\section*{Two electrons on a quantum-well shell: response to radius, screening and mass}

\subsection*{The question and the model}

A spherical CdS/HgS/CdS quantum-well shell of radius $R=5$ nm holds two electrons. In which direction, and by how much, does the energy for adding the second electron move when the radius, the screening or the electron mass is changed? We derive the energy at strong coupling, read from it a sign and a bracket for each effect, and test these predictions against a numerical solution.

In the model, the HgS well is a spherical surface of zero thickness, along which the electrons move with no external field. Each electron has spin $1/2$ and an isotropic parabolic band, with an assumed mass $m=0.2\,m_e$, where $m_e$ is the free-electron mass. All of space is one isotropic dielectric of relative permittivity $\varepsilon$; the reference shell has the static dielectric constant of CdS, $\varepsilon=8.42$ (compiled value, Rakita 2019). The pair is in its ground state. The energies below rest on these premises and belong to the model, not to the material.

We measure energies from the lowest one-electron level. The two-electron ground-state energy $E$ is then the addition energy: the cost of the second electron minus the cost of the first. In SI units the problem has two energy scales and one ratio,
\begin{equation}
C=\frac{e^2}{4\pi\varepsilon_0\varepsilon R},\qquad K=\frac{\hbar^2}{mR^2},\qquad g=\frac{C}{K}=\frac{R}{a^*}.
\end{equation}
Here $C$ is the Coulomb energy of two electrons a distance $R$ apart, $K$ sets the kinetic energy of motion along the shell, and $a^*=4\pi\varepsilon_0\varepsilon\hbar^2/(me^2)$ is the effective Bohr radius. The coupling therefore scales as $g\propto mR/\varepsilon$.

\subsection*{The density functional of the shell}

Multiply the repulsion $\hat V_{ee}$ by a coupling constant $\lambda\ge0$ and hold the density $n$ fixed. With $\hat T$ the kinetic energy, define
\begin{equation}
F_\lambda[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\lambda\hat V_{ee}|\Psi\rangle ,
\end{equation}
where the minimum runs over antisymmetric states of density $n$. The value $\lambda=0$ gives the noninteracting Kohn--Sham system, and $\lambda=1$ gives the physical pair.

Two electrons separated by an angle $\theta$ are a distance $2R\sin(\theta/2)$ apart. With $\Delta_1$ and $\Delta_2$ the Laplacians on the unit sphere, the Hamiltonian is
\begin{equation}
\hat H_\lambda=-\frac K2(\Delta_1+\Delta_2)+\frac{\lambda C}{2\sin(\theta/2)} .
\end{equation}
The potential is positive and integrable and the configuration space is connected, so the spatial ground state is nondegenerate and positive. Rotations and exchange of the electrons leave $\hat H_\lambda$ unchanged, and hence leave this state unchanged. It is a spin singlet, it depends on $\theta$ alone, and its density is uniform, $n=2/(4\pi R^2)$, at every $\lambda$. The unconstrained minimum thus already has the required density, and $F_\lambda$ is the ground-state energy of $\hat H_\lambda$.

The two Laplacians act in the same way on a function $\psi(\theta)$. Dividing by $K$ and writing $x=\lambda g$ gives
\begin{equation}\label{eq:ode}
-\frac{1}{\sin\theta}\frac{d}{d\theta}\Big(\sin\theta\,\frac{d\psi}{d\theta}\Big)+\frac{x}{2\sin(\theta/2)}\,\psi=f(x)\,\psi .
\end{equation}
With $f$ the lowest eigenvalue, $F_\lambda=Kf(\lambda g)$ and $E=Kf(g)$.

The average of $1/[2\sin(\theta/2)]$ over the sphere is
\begin{equation}
\frac12\int_0^\pi\frac{\sin\theta\,d\theta}{2\sin(\theta/2)}=1 .
\end{equation}
The Hartree energy, the classical self-repulsion of the smeared charge of two electrons, is therefore $U=\tfrac12\cdot2^2\,C=2C$. The Hellmann--Feynman theorem gives the repulsion in excess of $U$ as
\begin{equation}
W_\lambda=\langle\hat V_{ee}\rangle_\lambda-U=\frac{dF_\lambda}{d\lambda}-U .
\end{equation}
At $\lambda=0$ the wave function is constant, so $F_0=0$ and $\langle\hat V_{ee}\rangle_0=C$. The exchange energy $E_x=W_0$ and the correlation energy $E_c=E-U-E_x$ are then
\begin{equation}\label{eq:xc}
E_x=-C,\qquad E_c=E-C .
\end{equation}

\subsection*{The strong-coupling limit}

As $\lambda\to\infty$ the repulsion dominates, and the electrons take the arrangement of least repulsion that has the given density. Their distance cannot exceed $2R$, so $\langle\hat V_{ee}\rangle\ge C/2$. The bound is reached if one electron is distributed uniformly and the other sits at its antipode, and this arrangement keeps the density uniform. The electrons are then strictly correlated: the position of one fixes that of the other.

At large but finite $\lambda$ the pair oscillates about the antipodal arrangement. Let $\chi=\pi-\theta$ be the deviation from it. The operator in Eq.~\eqref{eq:ode} becomes $-\partial_\chi^2-\cot\chi\,\partial_\chi+x/[2\cos(\chi/2)]$, in which
\begin{equation}
\cot\chi=\frac1\chi-\frac\chi3+\dots,\qquad \frac{1}{2\cos(\chi/2)}=\frac12+\frac{\chi^2}{16}+\frac{5\chi^4}{768}+\dots
\end{equation}
The substitution $\chi=x^{-1/4}\rho$ orders the operator as $x/2+\sqrt x\,h_0+h_1+O(x^{-1/2})$, with
\begin{equation}
h_0=-\partial_\rho^2-\frac1\rho\,\partial_\rho+\frac{\rho^2}{16},\qquad h_1=\frac\rho3\,\partial_\rho+\frac{5\rho^4}{768}.
\end{equation}
The operator $h_0$ is a two-dimensional harmonic oscillator, with ground state $\phi=e^{-\rho^2/8}$ and eigenvalue $1/2$. The weight $\phi^2\rho\,d\rho$ gives $\langle\rho^2\rangle=4$ and $\langle\rho^4\rangle=32$. Since $\rho\,\partial_\rho\phi=-\rho^2\phi/4$, first-order perturbation theory in $h_1$ adds $-1/3+5/24=-1/8$. Thus $f=x/2+\sqrt x/2-1/8+O(x^{-1/2})$, or
\begin{equation}\label{eq:F}
F_\lambda=\frac{\lambda C}{2}+\frac{\sqrt{\lambda CK}}{2}-\frac K8+O(\lambda^{-1/2}).
\end{equation}
Differentiating term by term and subtracting $U$ gives
\begin{equation}
W_\lambda=W_\infty+\frac{W'_\infty}{\sqrt\lambda}+\dots,\qquad W_\infty=-\frac{3C}{2},\qquad W'_\infty=\frac{\sqrt{CK}}{4}.
\end{equation}
The prime in $W'_\infty$ is part of the name of the zero-point coefficient. In effective atomic units, with lengths in $a^*$ and energies in $\hbar^2/(ma^{*2})$, we have $C=1/R$ and $K=1/R^2$. The results then read $W_\infty=-3/(2R)$ and $W'_\infty=1/(4R^{3/2})$, against $E_x=-1/R$. The ratio $W_\infty/E_x=3/2$ responds to none of the three parameters.

Setting $\lambda=1$ in Eq.~\eqref{eq:F} gives the working formula $E\approx A+B-D$, where
\begin{equation}\label{eq:ABD}
A=\frac C2\propto\frac1{\varepsilon R},\qquad B=\frac{\sqrt{CK}}2\propto\frac1{\sqrt{\varepsilon mR^3}},\qquad D=\frac K8\propto\frac1{mR^2}.
\end{equation}
The term $A=U+W_\infty$ is the repulsion of two antipodal point charges, $B=2W'_\infty$ is their zero-point energy, and $D$ corrects for anharmonicity and curvature.

\subsection*{A bound at finite coupling}

The physical shell has a finite $g$, so we need a statement that holds away from the limit. Put $s=\sin(\theta/2)$, for which $\sin\theta\,d\theta=4s\,ds$ and $d/d\theta=\tfrac12\sqrt{1-s^2}\,d/ds$. Between the functions $s^p$ and $s^q$ with $p,q\ge0$, the overlap, kinetic and repulsion integrals of Eq.~\eqref{eq:ode} are, without their common factor 4,
\begin{equation}\label{eq:mat}
S_{pq}=\frac1{p+q+2},\quad T_{pq}=\frac{pq}{2(p+q)(p+q+2)},\quad V_{pq}=\frac1{2(p+q+1)},
\end{equation}
with $T_{00}=0$. The single trial function $s^p$ has the energy
\begin{equation}
\frac{T_{pp}+xV_{pp}}{S_{pp}}=\frac x2+\frac p4+\frac{x}{2(2p+1)} .
\end{equation}
This is least at $p=\sqrt x-1/2$, which is admissible for $x\ge1/4$, and there it equals $x/2+\sqrt x/2-1/8$. By the variational principle the three-term formula is an upper bound. The kinetic energy is nonnegative and the repulsion is at least $A$, so
\begin{equation}\label{eq:bound}
A\le E\le A+B-D\qquad(g\ge1/4).
\end{equation}

The reference shell has $a^*=2.23$ nm, $g=2.24$, $C=34.2$ meV and $K=15.2$ meV. The three terms are $A=17.10$ meV, $B=11.42$ meV and $D=1.90$ meV, and the upper bound is $26.61$ meV.

\subsection*{Prediction by reasoning}

Suppose that a change multiplies $A$ by $r_A$ and $B$ by $r_B$, both read from Eq.~\eqref{eq:ABD}. Then $E_x$ and $W_\infty$ scale by $r_A$, and $W'_\infty$ scales by $r_B$. The two leading terms predict
\begin{equation}\label{eq:mix}
\frac{E_{\rm new}}{E}\approx w\,r_A+(1-w)\,r_B,\qquad w=\frac{A}{A+B}=\frac{\sqrt g}{1+\sqrt g}.
\end{equation}
The reference shell has $w=0.600$, so we expect a ratio between $r_A$ and $r_B$, nearer to $r_A$.

This bracket can be proved at every $g>0$. Let $\eta=\langle\hat V_{ee}\rangle/E=(g/f)\,df/dg$ be the share of the repulsion in the energy. A constant does not solve Eq.~\eqref{eq:ode} for $x>0$, so the kinetic energy is positive and $\eta<1$. A constant trial function gives $E\le C$, while $\langle\hat V_{ee}\rangle>C/2$, so $\eta>1/2$. Differentiating $E=Kf(C/K)$ gives $d\ln E=\eta\,d\ln C+(1-\eta)\,d\ln K$, that is,
\begin{equation}\label{eq:sens}
\frac{\partial\ln E}{\partial\ln R}=-(2-\eta),\qquad\frac{\partial\ln E}{\partial\ln\varepsilon}=-\eta,\qquad\frac{\partial\ln E}{\partial\ln m}=-(1-\eta).
\end{equation}
All three are negative: raising the radius, the permittivity or the mass lowers the addition energy. At $\eta=1$ they are the exponents of $A$, and at $\eta=1/2$ those of $B$. Integrating over a change of one parameter therefore puts $E_{\rm new}/E$ between $r_A$ and $r_B$.

To follow the weight of correlation relative to exchange, use Eq.~\eqref{eq:xc} to define
\begin{equation}
\kappa=\frac{E_c}{E_x}=1-\frac{f(g)}{g},\qquad\frac{d\kappa}{dg}=\frac{(1-\eta)f}{g^2}>0 .
\end{equation}
Thus $\kappa$ moves in the same direction as $g$, from 0 at weak coupling to $1/2$ for strictly correlated electrons. We apply these rules to five changes, each starting from the reference shell.

\paragraph{(a) The radius is doubled.} The antipodal electrons are twice as far apart, so $r_A=1/2$. The zero-point energy falls faster, with $r_B=2^{-3/2}=0.354$. The addition energy must drop below half its value, and Eq.~\eqref{eq:mix} estimates a ratio of $0.441$. Since $g$ doubles, $\kappa$ rises: the larger shell has the smaller energy but the stronger correlation.

\paragraph{(b) The screening is weakened.} Replace the static dielectric constant of CdS by its high-frequency value, $\varepsilon=5.3$ (compiled value, Rakita 2019). The repulsion grows by $r_A=1.59$. The restoring force grows by the same factor, and the oscillator energy by its square root, $r_B=1.26$. The addition energy rises, by an estimated factor of $1.46$, and $\kappa$ rises with it.

\paragraph{(c) The screening is strengthened.} Let the medium inside and outside the shell have an assumed high permittivity, $\varepsilon=20$. Now $r_A=0.421$ and $r_B=0.649$, so the addition energy falls, with an estimated ratio of $0.512$. In contrast to (a), $g$ and $\kappa$ fall as well.

\paragraph{(d) The mass is doubled.} The electrostatic quantities $E_x$ and $W_\infty$ contain no mass, so $r_A=1$. Heavier electrons have less zero-point energy, with $r_B=1/\sqrt2$. The addition energy falls, with an estimated ratio of $0.883$. The coupling $g$ doubles as in (a), so $\kappa$ must take the same value as there.

\paragraph{(e) Radius and permittivity are doubled together.} Both $C$ and $K$ fall to a quarter, and $g$ stays fixed. The bracket closes to $r_A=r_B=1/4$. Because $E=Kf(g)$, the ratio $1/4$ holds without any expansion, and $\kappa$ does not move.

\subsection*{Prediction by calculation}

To solve Eq.~\eqref{eq:ode} numerically, expand $\psi$ in the six powers $s^0,\dots,s^5$. With the matrices of Eq.~\eqref{eq:mat} and the coefficient vector $\mathbf c$, the value $f(g)$ is the lowest eigenvalue of
\begin{equation}
(T+gV)\,\mathbf c=f\,S\,\mathbf c .
\end{equation}
Adding a seventh power changes $f$ by less than one part in a million in each case below. As a check, the nodeless function $1+2\sqrt7\,s+5s^2$ solves Eq.~\eqref{eq:ode} at $x=\sqrt7$ with $f=2$, and the matrices reproduce this value.

The first table lists the strong-coupling coefficients and the numerical $E$ and $\kappa$, with energies in meV.

\begin{center}
\begin{tabular}{lccccc}
Case & $g$ & $W_\infty$ & $W'_\infty$ & $E$ & $\kappa$\\ \hline
reference & 2.24 & $-51.3$ & 5.71 & 26.42 & 0.228\\
(a) & 4.49 & $-25.7$ & 2.02 & 12.08 & 0.293\\
(b) & 3.57 & $-81.5$ & 7.19 & 39.52 & 0.273\\
(c) & 0.945 & $-21.6$ & 3.70 & 12.36 & 0.142\\
(d) & 4.49 & $-51.3$ & 4.04 & 24.17 & 0.293\\
(e) & 2.24 & $-12.8$ & 1.43 & 6.60 & 0.228
\end{tabular}
\end{center}

Every case has $g>1/4$ and obeys Eq.~\eqref{eq:bound}. For the reference shell the upper bound exceeds the numerical energy by 0.75\%. The ratio $\kappa$ rises in (a), (b) and (d), falls in (c) and stays fixed in (e), as predicted.

The plot below shows $E/C=1-\kappa$, which depends on radius, permittivity and mass only through $g$, from $g=1/4$ upward, with the reference shell marked at $g=2.24$. The numerical energy stays between the two bounds and falls toward the strictly correlated value $A=C/2$ as the coupling grows. The three-term formula is already close to it at the reference shell, where $A+B$ is still visibly too high and $A$ alone far too low.

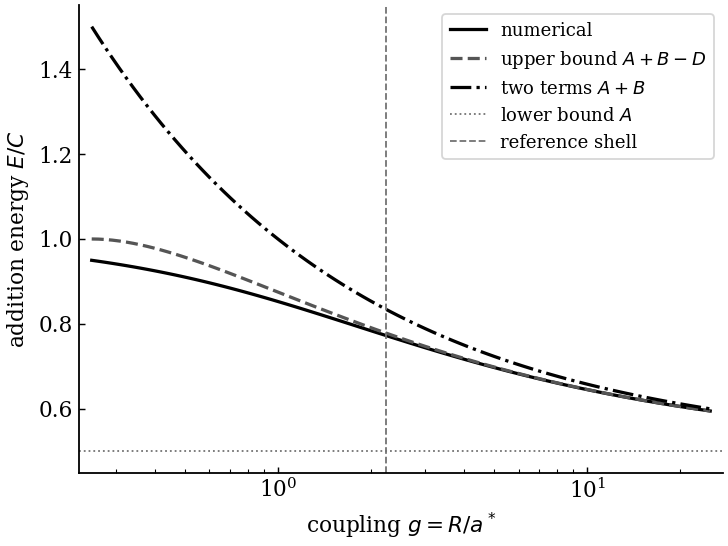

The second table gives the change of the addition energy in meV, from two terms, from three terms and from the numerical solution. Its last column is the numerical ratio.

\begin{center}
\begin{tabular}{lcccc}
Case & $A+B$ & $A+B-D$ & numerical & $E_{\rm new}/E$\\ \hline
(a) & $-15.93$ & $-14.50$ & $-14.33$ & 0.457\\
(b) & $13.04$ & $13.04$ & $13.11$ & 1.50\\
(c) & $-13.91$ & $-13.91$ & $-14.06$ & 0.468\\
(d) & $-3.34$ & $-2.39$ & $-2.25$ & 0.915\\
(e) & $-21.39$ & $-19.96$ & $-19.81$ & 0.250
\end{tabular}
\end{center}

Each sign agrees with the reasoning, and in (a) to (d) the ratio lies inside its bracket, nearer to $r_A$. In (b) and (c) the scale $K$ is unchanged, so $D$ cancels and the two estimates coincide. In (a) and (e) the term $D$ falls to a quarter, which separates the estimates by $3D/4=1.43$ meV. In these four cases the three-term formula gives the change to within 2\%.

In (d) the leading term $A$ cancels from the difference, so the strictly correlated energy alone predicts no response to the mass. The zero-point term supplies the sign but overstates the size by a factor of $1.49$. Including $D$ returns $D/2=0.952$ meV and brings the prediction to within 10\% of the numerical change.

\subsection*{Small changes and tolerances}

For small changes, Eq.~\eqref{eq:sens} reduces all three responses to the one number $\eta=(C/E)\,\partial E/\partial C$, taken at fixed $K$. The three-term formula gives
\begin{equation}
\eta\approx\frac{A+B/2}{A+B-D}=0.857,
\end{equation}
and a centered difference of the numerical $f$ gives $0.870$. With the numerical value, a 1\% increase lowers $E$, to first order, by 1.13\% if it is in the radius, by 0.870\% if it is in the permittivity, and by 0.130\% if it is in the mass. Since $1/2<\eta<1$, this ranking holds at every coupling.

As a growth tolerance, let the radius increase by half the lattice constant $c=6.714$~\AA{} of wurtzite CdS (compiled value, Biswas 2022), that is, by $\delta R=0.336$ nm. Holding $\eta$ fixed over this step and integrating Eq.~\eqref{eq:sens} gives
\begin{equation}
\delta E\approx E\left[\Big(1+\frac{\delta R}{R}\Big)^{-(2-\eta)}-1\right].
\end{equation}
The three-term values of $E$ and $\eta$ predict $\delta E=-1.90$ meV, and the numerical solution at the new radius gives $-1.87$ meV. In the model shell, this radius error of 6.7\% lowers the addition energy by 7.1\%.